# Notes on the in-plane registry of a c-plane nitride on c-plane sapphire

I compare lengths and directions in the basal plane. The sapphire constant is $a_s$, that of the unstrained nitride is $a_f$, and their ratio is $r=a_f/a_s$. For a film row set against a row of spacing $q$ I define the misfit

$$f=\frac{a_f-q}{q}=\frac{a_f}{q}-1 .$$

A positive $f$ means that the free film is too large and is compressed when it is forced into registry. A negative $f$ means that it is stretched. All lengths refer to one common temperature, and both $c$ axes are normal to the interface.

## Problem 1. The net formed by the aluminium columns

The hexagonal cell of sapphire has the basal vectors

$$\mathbf s_1=a_s(1,0),\qquad \mathbf s_2=a_s\left(-\tfrac12,\tfrac{\sqrt3}{2}\right).$$

As the structural premise I take the aluminium ions to lie on threefold axes, with the lateral fractional coordinates $(0,0)$, $(\tfrac23,\tfrac13)$ and $(\tfrac13,\tfrac23)$. Projected along $c$, what lattice do they form?

### Solution

I try the two vectors

$$\mathbf b_1=\tfrac13(2\mathbf s_1+\mathbf s_2),\qquad \mathbf b_2=\tfrac13(-\mathbf s_1+\mathbf s_2).$$

First I check that they generate the projected sites and nothing else. For integers $i,j$,

$$i\mathbf b_1+j\mathbf b_2=\frac{2i-j}{3}\,\mathbf s_1+\frac{i+j}{3}\,\mathbf s_2 .$$

Let $k$ be the remainder of $i+j$ on division by 3. Since $2i-j=2(i+j)-3j$, the fractional coordinates are $(\tfrac{2k}{3},\tfrac{k}{3})$ up to whole cells. The values $k=0,1,2$ give the three listed positions, so every point of the new lattice is an aluminium column.

Conversely, inverting the definitions gives

$$\mathbf s_1=\mathbf b_1-\mathbf b_2,\qquad \mathbf s_2=\mathbf b_1+2\mathbf b_2 .$$

All sapphire translations therefore belong to the new lattice, and so does every aluminium column. The two sets are the same.

Now I need its shape. In Cartesian components,

$$\mathbf b_1=\frac{a_s}{\sqrt3}\left(\tfrac{\sqrt3}{2},\tfrac12\right),\qquad
\mathbf b_2=\frac{a_s}{\sqrt3}\left(-\tfrac{\sqrt3}{2},\tfrac12\right).$$

Both have length $a_s/\sqrt3$, and the angle between them is $2\pi/3$. The squared length of a general vector is

$$|i\mathbf b_1+j\mathbf b_2|^2=\frac{a_s^2}{3}\,(i^2-ij+j^2),\qquad i^2-ij+j^2=\left(i-\tfrac j2\right)^2+\tfrac34j^2 .$$

The bracket is a positive integer unless $i=j=0$, so it is at least 1. The columns thus form a triangular net with nearest spacing

$$p=\frac{a_s}{\sqrt3}.$$

The vector $\mathbf b_1$ makes the angle $\pi/6$, thirty degrees, with $\mathbf s_1$. The net is the sapphire lattice shrunk by $\sqrt3$ and turned by thirty degrees. Its cell has one third of the area of the sapphire cell.

If a single aluminium layer fills two of the three classes of position, the third class remains as empty nodes of the same net. Vacant nodes change the occupancy and leave the spacing $p$ as it is.

## Problem 2. What a rotation does to the strain

One metal layer of the nitride is a triangular lattice with

$$\mathbf t_1=a_f(1,0),\qquad \mathbf t_2=a_f\left(-\tfrac12,\tfrac{\sqrt3}{2}\right).$$

I force it onto a triangular net of spacing $q$ whose rows are turned by an angle $\theta$. How does the film strain depend on $q$ and on $\theta$?

### Solution

The linear map that carries $\mathbf t_1$ and $\mathbf t_2$ onto the corresponding net vectors is a scaling followed by a rotation:

$$D=\frac{q}{a_f}\,R(\theta),\qquad R(\theta)=\begin{pmatrix}\cos\theta&-\sin\theta\\ \sin\theta&\cos\theta\end{pmatrix}.$$

Lengths after the deformation are governed by $D^{T}D$. Because $R^{T}R=1$,

$$D^{T}D=\left(\frac{q}{a_f}\right)^2\begin{pmatrix}1&0\\0&1\end{pmatrix}.$$

The angle has dropped out. Every film row is stretched by the same factor $q/a_f=1/(1+f)$, and the engineering strain of the fully registered film is

$$\varepsilon=\frac{q}{a_f}-1=-\frac{f}{1+f}.$$

This settles a point that I want to keep straight. Turning the film does not by itself alter the misfit. The misfit changes because the turned film meets a net with a different spacing. I also note that $f$ and $\varepsilon$ have opposite signs and different reference lengths: $f$ is referred to the substrate row, $\varepsilon$ to the free film.

## Problem 3. The misfit in the two registries

Find the misfit (a) when nitride cell vectors are matched to sapphire cell vectors of the same direction, and (b) when the nitride metal layer is matched to the aluminium net. Confirm (b) by a second route that uses sapphire cell vectors alone.

### Solution

**(a)** The target spacing is $q=a_s$ and the angle is zero:

$$f_\parallel=\frac{a_f}{a_s}-1=r-1 .$$

**(b)** The target spacing is $q=p=a_s/\sqrt3$, and the rows are turned by $\pi/6$:

$$f_{30}=\frac{a_f}{a_s/\sqrt3}-1=\sqrt3\,\frac{a_f}{a_s}-1=\sqrt3\,r-1 .$$

The two misfits are linked by

$$1+f_{30}=\sqrt3\,(1+f_\parallel).$$

**Second route.** After the film has been turned by $\pi/6$, its cell vectors are

$$\mathbf t_1'=a_f\left(\tfrac{\sqrt3}{2},\tfrac12\right),\qquad \mathbf t_2'=a_f\left(-\tfrac{\sqrt3}{2},\tfrac12\right).$$

Their difference is $\mathbf t_1'-\mathbf t_2'=a_f(\sqrt3,0)$. It is parallel to $\mathbf s_1$ and has length $\sqrt3\,a_f$. The relation $\mathbf s_1=\mathbf b_1-\mathbf b_2$ from Problem 1 shows that this is the film vector to be paired with $\mathbf s_1$. Comparing the lengths $\sqrt3\,a_f$ and $a_s$ again gives $f_{30}=\sqrt3\,a_f/a_s-1$.

The same pairing fixes the directions. In four-index notation $\mathbf s_1$ is of type $\langle11\bar20\rangle$, while the difference of two cell vectors at the angle $2\pi/3$ is of type $\langle10\bar10\rangle$. Hence

$$\langle10\bar10\rangle_{\text{nitride}}\parallel\langle11\bar20\rangle_{\text{sapphire}} .$$

A turn by $-\pi/6$ gives the same film lattice, since it differs from the first turn by $\pi/3$, a symmetry of the triangular lattice.

Counting sites gives another reading. In registry (a) one sapphire cell carries one nitride metal site per layer. In registry (b) it carries three, because the net cell has one third of the area. A free film layer has $1/r^2$ sites on the same area.

## Problem 4. When the rotated registry has the smaller misfit

For which ratios $r$ is $|f_{30}|<|f_\parallel|$? When do the two misfits have opposite signs?

### Solution

I compare squares, which avoids treating the signs case by case:

$$f_{30}^2-f_\parallel^2=(\sqrt3\,r-1)^2-(r-1)^2=2r^2-2(\sqrt3-1)r=2r\left[r-(\sqrt3-1)\right].$$

Since $r>0$, the rotated registry has the smaller misfit if and only if

$$r<\sqrt3-1 .$$

The value of this bound is 0.732.

For the signs, $f_\parallel<0$ requires $r<1$, and $f_{30}>0$ requires $r>1/\sqrt3$, which is 0.577. In the window

$$\frac1{\sqrt3}<r<\sqrt3-1$$

the change of registry therefore does two things at once. It lowers the magnitude of the misfit, and it turns a film that would be stretched into one that is compressed.

The ratio $r$ runs along the horizontal axis of the plot, and the curves give the magnitudes of the two misfits. They cross at $r=\sqrt3-1$, and the rotated registry has the lower curve everywhere to the left of this point. The zero of $|f_{30}|$ at $r=1/\sqrt3$ marks the other edge of the window, where the rotated misfit changes sign.

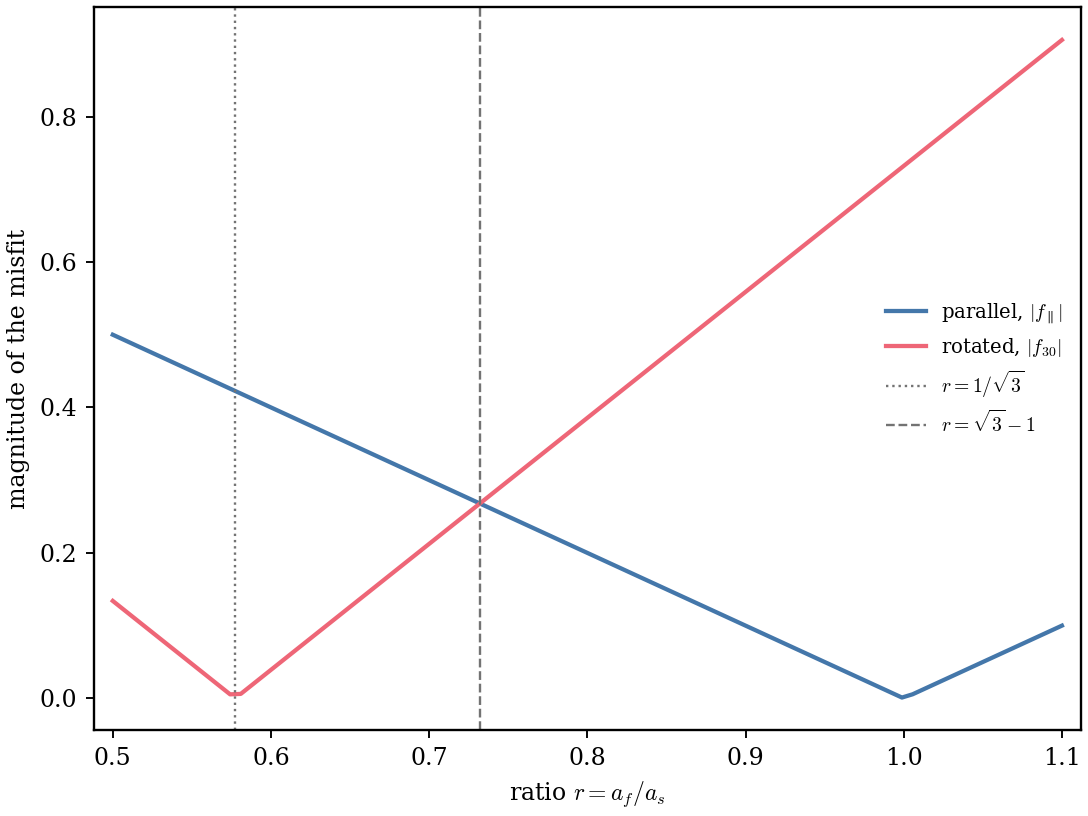

## Problem 5. How far the registry runs before it slips by one row

Let the film keep its own spacing $a_f$ on the aluminium net, with $a_f>p$ and close-packed rows parallel. After what distance along a row does the registry repeat? If $n$ film spacings are locked to $n+1$ net spacings, what misfit is left?

### Solution

I start with a film atom directly over a net node. The next film atom is displaced from the next node by $a_f-p$, and the $n$th by $n(a_f-p)$. The registry has slipped by a full net spacing when this displacement equals $p$, that is, after

$$\frac{p}{a_f-p}=\frac1{f_{30}}$$

film spacings. The corresponding length is

$$L=\frac{a_f}{f_{30}}=\left(\frac1p-\frac1{a_f}\right)^{-1}.$$

When $1/f_{30}$ is not an integer, $L$ is the period of the relative phase of the two rows, and the atoms do not coincide at its end.

For a locked block I compare the free length $n a_f$ with the available length $(n+1)p$. The residual misfit is

$$\delta_n=\frac{n a_f}{(n+1)p}-1=\frac{n}{n+1}\,(1+f_{30})-1 .$$

It vanishes at $f_{30}=1/n$. In such a block one net row in every $n+1$ has no film partner. That missing partner takes up most of the misfit if $|\delta_n|$ is much smaller than $f_{30}$.

The period of the net is not yet the period of the crystal. From Problem 1,

$$m\,\mathbf b_1=\frac{2m}{3}\,\mathbf s_1+\frac m3\,\mathbf s_2 ,$$

which is a sapphire translation if and only if 3 divides $m$. If 3 does not divide $n+1$, three blocks are needed along the row before the film and the sapphire crystal repeat together.

## Problem 6. Al$_{0.5}$Ga$_{0.5}$N on c-plane sapphire

Use a linear lattice constant between the two binary nitrides. Find the misfit in both registries, the strain needed for full registry, and the nearest locked block of the type in Problem 5.

### Solution

**Inputs.** For sapphire I use the compiled value $a_s=$ 4.7589 Å (Lallet 2009, room temperature presumed). For the nitrides I work with a model whose end members have the assumed constants $a_{\mathrm{AlN}}=$ 3.11 Å and $a_{\mathrm{GaN}}=$ 3.19 Å. The misfits below are results of this model.

**Composition.** With aluminium fraction $x$, Vegard's law reads

$$a_f(x)=x\,a_{\mathrm{AlN}}+(1-x)\,a_{\mathrm{GaN}} .$$

Inserted into the rotated misfit it gives

$$f_{30}(x)=\frac{\sqrt3}{a_s}\left[x\,a_{\mathrm{AlN}}+(1-x)\,a_{\mathrm{GaN}}\right]-1
=x\,f_{30}^{\mathrm{AlN}}+(1-x)\,f_{30}^{\mathrm{GaN}} .$$

The last step uses $x+(1-x)=1$ to share out the constant $-1$. The misfit is therefore linear in $x$ as well, with slope

$$\frac{df_{30}}{dx}=-\frac{\sqrt3\,(a_{\mathrm{GaN}}-a_{\mathrm{AlN}})}{a_s}.$$

**Values.** At $x=$ 0.5 the film constant is 3.15 Å, and the aluminium net has the spacing $p=$ 2.75 Å.

| Film in the model | $a_f$ (Å) | $r$ | $f_\parallel$ (%) | $f_{30}$ (%) |
|---|---|---|---|---|
| AlN | 3.11 | 0.654 | −34.6 | 13.2 |
| alloy, $x=$ 0.5 | 3.15 | 0.662 | −33.8 | 14.6 |
| GaN | 3.19 | 0.670 | −33.0 | 16.1 |

Both end members lie inside the window of Problem 4. Since $r$ is linear in $x$, every composition between them does too. Across the whole alloy range the rotated registry has the smaller misfit and the opposite sign.

For the alloy, the misfit goes from −33.8 % to 14.6 %. Full registry would require a film strain of 51.1 % in the parallel case and −12.8 % in the rotated case. The first is a stretch, the second a compression.

The site count agrees with this choice. A free alloy layer has 2.28 metal sites on the area of one sapphire cell, which is nearer to the three sites of the rotated registry than to the one site of the parallel registry.

**Locked block.** The registry slips by one net row after $1/f_{30}=$ 6.83 film spacings, or $L=$ 21.5 Å. The nearest integer is $n=$ 7, so I lock 7 film spacings to 8 net spacings. The residual misfit is

$\delta_n=$ 0.317 %.

It is less than one tenth of $f_{30}$, so the unpartnered net row takes up most of the misfit. Since 3 does not divide 8, the common period with the sapphire crystal along this row is 24 net spacings, matched by 21 film spacings.

**Effect of the assumed constants.** A change $\Delta a_f$ shifts the rotated misfit by $\sqrt3\,\Delta a_f/a_s$. Lowering the alloy constant by 0.02 Å lowers $f_{30}$ by 0.728 percentage points, to 13.9 %. The residual of the same block then becomes −0.320 %. The rotated misfit stays positive under this change, whereas the residual changes sign. Within the model, the sign of $f_{30}$ is thus secure against such a shift, and the sign of $\delta_n$ is not.

**Result.** For the alloy on the aluminium net of sapphire,

$$f_{30}=\sqrt3\,\frac{a_f}{a_s}-1,$$

with the value 14.6 %: the film is turned by thirty degrees and is under compression when held in registry.